# Antenna ratio and the Fowler–Nordheim voltage clamp

**Student:** A copper line is tied to a transistor gate while SiO₂ is deposited on it from a plasma. The line collects charge over an area $r$ times that of the gate oxide. So the oxide voltage must be $r$ times larger too.

**Lecturer:** The current density through the oxide gets the factor $r$. The voltage follows from the conduction law of the oxide, and that gives a different dependence. Here are the premises.

1. Copper and gate form one equipotential conductor. The substrate is held at a fixed potential.
2. The exposed copper has area $S_c$ and the gate oxide has area $S_{ox}$. The antenna ratio is $r=S_c/S_{ox}$.
3. The plasma delivers a net current density $J>0$ to the copper, counted positive when positive charge arrives. It is uniform and constant for an exposure time $t_e$, and zero once the growing film covers the copper.
4. The gate oxide has thickness $d$ and holds no trapped charge. The whole gate-to-substrate voltage $V$ drops across it, so its field is $E=V/d$, pointing from gate to substrate.
5. Charge leaves the conductor through the gate oxide alone, with a Fowler–Nordheim current density $j(E)$.

Let $C$ be the total capacitance of the conductor to the substrate. Charge conservation reads

$$C\frac{dV}{dt}=J S_c-S_{ox}\,j(E).$$

Division by $S_{ox}$, with $c=C/S_{ox}$, gives

$$c\,\frac{dV}{dt}=rJ-j(E).$$

At rest the left side vanishes, and $j(E)=rJ$. This is the amplification: the gate oxide carries $r$ times the plasma's current density.

## The conduction law

**Student:** Then the work function of copper has to enter $j(E)$.

**Lecturer:** The copper does not touch the gate oxide. With $J>0$ the gate is positive, so electrons enter the oxide from the substrate side. The barrier $\varphi$ that matters is the energy from the emitter's Fermi level up to the oxide conduction band at that interface.

I model the emitter as a free-electron gas of mass $m_e$ at zero temperature. The oxide band has mass $m_{ox}$, and there is no image force. The transmission is taken in the WKB approximation and depends on the energy of normal motion alone. The states that receive the electrons are empty.

Take an electron whose normal energy lies $u$ below the Fermi level. At depth $x$ in the oxide the barrier stands $\varphi+u-qEx$ above that energy, where $q$ is the elementary charge. If $qEd>\varphi+u$, the barrier is a triangle that ends inside the oxide, at $x_t=(\varphi+u)/(qE)$. The WKB transmission is then

$$P(u)=\exp\left[-\frac{2}{\hbar}\int_0^{x_t}\!\sqrt{2m_{ox}(\varphi+u-qEx)}\,dx\right]
=\exp\left[-\frac{4\sqrt{2m_{ox}}\,(\varphi+u)^{3/2}}{3\hbar qE}\right].$$

I expand the exponent to first order in $u$:

$$P(u)=e^{-B/E}e^{-u/\delta},\qquad
B=\frac{4\sqrt{2m_{ox}}\,\varphi^{3/2}}{3\hbar q},\qquad
\delta=\frac{\hbar qE}{2\sqrt{2m_{ox}\varphi}}.$$

**Student:** That is one electron. How many arrive at the interface?

**Lecturer:** For normal motion, velocity times $dk_x$ equals $du/\hbar$ in magnitude. The occupied transverse wavevectors fill a disc with $k_t^2\le 2m_eu/\hbar^2$. With two spin states, the arrival rate per area and per normal energy is

$$\frac{2}{(2\pi)^3}\,\frac{1}{\hbar}\,\pi\,\frac{2m_eu}{\hbar^2}=\frac{m_eu}{2\pi^2\hbar^3}.$$

I multiply by $qP(u)$ and integrate over $u$. The model extends the filled band and the first-order exponent to $u\to\infty$. Since $\int_0^\infty u\,e^{-u/\delta}du=\delta^2$,

$$j(E)=\frac{qm_e\delta^2}{2\pi^2\hbar^3}\,e^{-B/E}=A E^2e^{-B/E},\qquad
A=\frac{q^3m_e}{16\pi^2\hbar\,m_{ox}\varphi}.$$

I use this expression at lower fields too, while the gate charges up. The triangle condition at the Fermi level, $qV>\varphi$, has to be checked at the resting voltage.

## The clamp

**Student:** So I set $AE^2e^{-B/E}=rJ$ and take a logarithm. That leaves $E$ on both sides. Why should there be one answer?

**Lecturer:** Taking the logarithm gives $\ln[AE^2/(rJ)]=B/E$, or

$$\boxed{E=\frac{B}{\ln\left[AE^2/(rJ)\right]}}$$

For uniqueness, look at the slope of the current law:

$$\frac{dj}{dE}=A\,(2E+B)\,e^{-B/E}>0.$$

The current density rises steadily from zero at $E\to0^+$ and without bound as $E\to\infty$. It therefore equals $rJ$ at one positive field, which I call $E_*$.

The field can also be isolated. Put $w=B/(2E)$. The balance becomes

$$rJ=\frac{AB^2}{4w^2}e^{-2w}.$$

Rearranging and taking the positive square root,

$$w\,e^{w}=\frac B2\sqrt{\frac{A}{rJ}}.$$

The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. Its argument here is positive, so its value is the single positive solution, and

$$E_*=\frac{B}{2\,W\!\left(\dfrac B2\sqrt{\dfrac{A}{rJ}}\right)},\qquad V_*=E_*d.$$

**Student:** A root of the steady equation need not be where the gate ends up.

**Lecturer:** Below $E_*$ we have $j<rJ$, so $V$ rises. Above $E_*$ we have $j>rJ$, so $V$ falls. An initially uncharged gate therefore approaches $V_*$ from below and does not cross it. That is the sense of the word clamp.

The approach time can be bounded. Until the field reaches $\lambda E_*$, with $0<\lambda<1$, the leakage is at most $j(\lambda E_*)$. The net charging current density is then at least $rJ-j(\lambda E_*)$. Since $j(\lambda E_*)/(rJ)=\lambda^2e^{-(B/E_*)(1/\lambda-1)}$, the time to reach $\lambda V_*$ obeys

$$t_\lambda\le\frac{\lambda\,cV_*}{rJ\left[1-\lambda^2e^{-(B/E_*)(1/\lambda-1)}\right]}.$$

## How voltage and charge depend on the antenna

**Student:** You still have $r$ inside a logarithm that also contains $E$. I won't accept "the voltage is logarithmic in $r$" from that.

**Lecturer:** Then differentiate. The balance in logarithmic form is

$$\ln r=\ln\frac AJ+2\ln E_*-\frac{B}{E_*}.$$

At fixed $J$ this gives

$$\frac{d\ln r}{dE_*}=\frac{2}{E_*}+\frac{B}{E_*^2}
\quad\Longrightarrow\quad
\frac{dV_*}{d\ln r}=\frac{d\,E_*^2}{B+2E_*}.$$

On the right, the $d$ in front of $E_*^2$ is the oxide thickness. A pure logarithm would have a constant slope here. This slope changes with field:

$$\frac{d}{dE}\,\frac{E^2}{B+2E}=\frac{2E(B+E)}{(B+2E)^2}>0.$$

So it grows with $r$, and for two antennas with $r_1<r_2$ the voltage step is bracketed by two logarithmic laws:

$$\frac{d\,E_1^2}{B+2E_1}\ln\frac{r_2}{r_1}<V_2-V_1<\frac{d\,E_2^2}{B+2E_2}\ln\frac{r_2}{r_1}.$$

The relative sensitivity is

$$\frac{d\ln V_*}{d\ln r}=\frac{E_*}{B+2E_*}<\frac12.$$

For $E_*\ll B$ it approaches $E_*/B$, which is small. Logarithmic growth is thus the local form of the law in that range.

**Student:** And the charge that stresses the oxide?

**Lecturer:** Let $Q$ be the charge per gate area that has passed through the oxide by the end of the exposure. Integrating the charge balance from an uncharged start gives

$$Q=\int_0^{t_e}j\,dt=rJt_e-cV(t_e).$$

Because $0\le V(t_e)\le V_*$,

$$rJt_e-cV_*\le Q\le rJt_e.$$

When $cV_*\ll rJt_e$, the stress charge is $rJt_e$ and grows linearly with $r$.

**Student:** The capacitance isn't innocent. A larger antenna also has a larger capacitance.

**Lecturer:** Include it. Let the antenna lie flat over a dielectric of thickness $D$, with the same permittivity $\varepsilon_{ox}$ as the gate oxide, and neglect fringing fields. Then

$$c=\varepsilon_{ox}\left(\frac1d+\frac rD\right).$$

The stored fraction of the delivered charge is at most

$$f=\frac{cV_*}{rJt_e}=\frac{\varepsilon_{ox}V_*}{Jt_e}\left(\frac{1}{rd}+\frac1D\right).$$

## Two objections to the premises

**Student:** A positive gate repels ions and attracts electrons. Why would $J$ stay constant as the gate charges?

**Lecturer:** Replace the constant by a continuous function $J(V)$ that does not increase with $V$ and is positive at $V=0$. The net charging current density $rJ(V)-j(V/d)$ then decreases strictly with $V$, so there is still one resting voltage.

Now raise $r_1$ to $r_2$. At the old resting voltage $V_1$ the net current density becomes $(r_2-r_1)J(V_1)>0$, so the new voltage $V_2$ lies higher. Hence $J(V_2)\le J(V_1)$, and

$$\frac{r_2J(V_2)}{r_1J(V_1)}\le\frac{r_2}{r_1}.$$

The resting current density then grows at most linearly with $r$. Equality holds if $J$ is the same at both voltages, which is our premise 3.

**Student:** You also put the emitter at zero temperature. The wafer is heated.

**Lecturer:** At temperature $T$ the transverse sum contains the Fermi function. The factor $u$ in the arrival rate is replaced by

$$\int_0^\infty\frac{d\eta}{1+e^{(\eta-u)/k_BT}}=k_BT\ln\left(1+e^{u/k_BT}\right),$$

where $\eta$ is the transverse energy and $u$ now takes both signs. I keep the first-order exponent for all $u$ and set $p=k_BT/\delta$, $z=u/(k_BT)$. For $0<p<1$ an integration by parts, whose boundary terms vanish, gives

$$\int_{-\infty}^{\infty}\ln(1+e^z)\,e^{-pz}dz=\frac1p\int_{-\infty}^{\infty}\frac{e^{-pz}}{1+e^{-z}}dz=\frac{\pi}{p\sin\pi p}.$$

Multiplying by $(k_BT)^2=p^2\delta^2$ and comparing with the cold value $\delta^2$, the current density acquires the factor

$$\theta=\frac{\pi p}{\sin\pi p}>1.$$

The balance becomes $AE^2e^{-B/E}=rJ/\theta(E)$. A warm emitter acts like an antenna ratio reduced to $r/\theta$.

**Student:** But $\theta$ depends on the field as well. Is the root still unique?

**Lecturer:** Since $p\propto1/E$, the warm current density $j_T=\theta j$ has

$$\frac{d\ln j_T}{d\ln E}=1+\pi p\cot\pi p+\frac BE.$$

This is positive for $p\le1/2$, so that range holds at most one root. If the cold clamp lies in the range, then $j_T(E_*)>rJ$. If also $j_T<rJ$ at $p=1/2$, there is one warm root in the range, and it lies below $E_*$.

## Numerical illustration

**Student:** Put numbers on it: plasma-enhanced deposition of SiO₂ on copper-connected input/output gates, with a gate oxide of 12 nm.

**Lecturer:** I use a model oxide and a model plasma. The assumed parameters are:

- barrier $\varphi$ = 3.1 eV, oxide mass $m_{ox}$ = 0.42 $m_e$, relative permittivity 3.9;
- net plasma current density $J$ = 0.01 mA/cm², exposure time $t_e$ = 1 s;
- dielectric thickness under the copper $D$ = 1000 nm.

The wafer temperature is given as 400 K. The formulas for the conduction law yield $A$ = 1.18 × 10⁻⁶ A/V² and $B$ = 24.2 V/nm. For three antenna ratios the clamp is:

| $r$ | $E_*$ (V/nm) | $V_*$, cold (V) | $V$, warm (V) | $rJt_e$ (C/cm²) | $f$ (%) |
|---|---|---|---|---|---|
| 100 | 0.951 | 11.42 | 11.28 | 0.00100 | 0.72 |
| 1000 | 1.04 | 12.46 | 12.33 | 0.0100 | 0.47 |
| 10000 | 1.14 | 13.70 | 13.58 | 0.100 | 0.48 |

**Student:** Do these rows satisfy the conditions you imposed?

**Lecturer:** Every voltage in the table exceeds $\varphi/q$, so the barrier at the Fermi level is triangular. At each cold and warm clamp $p<1/2$, and at $p=1/2$ the warm current density is below $rJ$ for all three antennas. The warm roots are therefore unique in that range.

For $r$ = 1000 the bound on the charging time with $\lambda=9/10$ is 0.0045 s, shorter than the exposure. The stored fraction $f$ stays below 1 % in all rows, so $rJt_e$ gives the stress charge to within that fraction.

**Student:** And the step between the first two antennas?

**Lecturer:** The two logarithmic laws place it between 0.959 V and 1.14 V. The cold clamp gives 1.04 V. From the first row to the last, the delivered charge per gate area grows by a factor of 100, while the cold clamp voltage grows by a factor of 1.20.

The antenna ratio $r$ is varied on a logarithmic axis, and the plot shows the cold clamp voltage $V_*$ for fixed $d$ = 12 nm, $J$ = 0.01 mA/cm² and $\varphi$ = 3.1 eV. The straight line is the logarithmic law with the slope taken at $r$ = 1000. It touches the full curve there and falls below it on both sides, because the slope $dV_*/d\ln r$ grows with $r$.

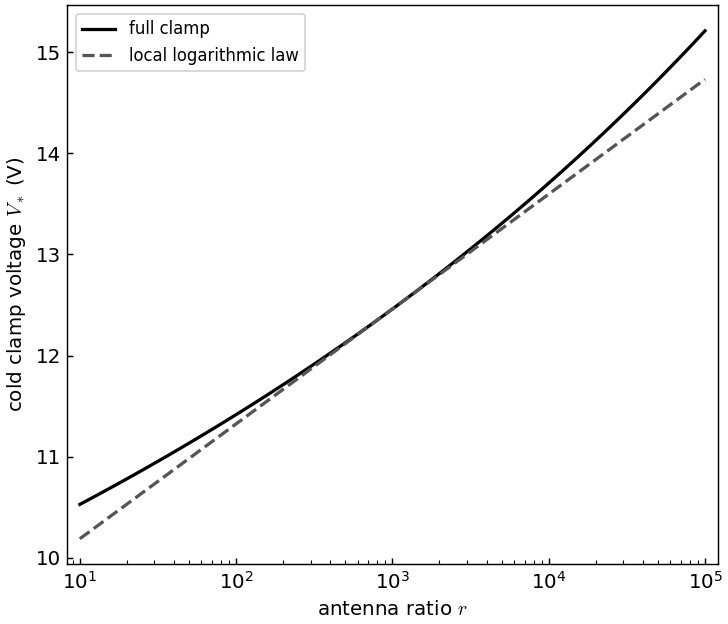

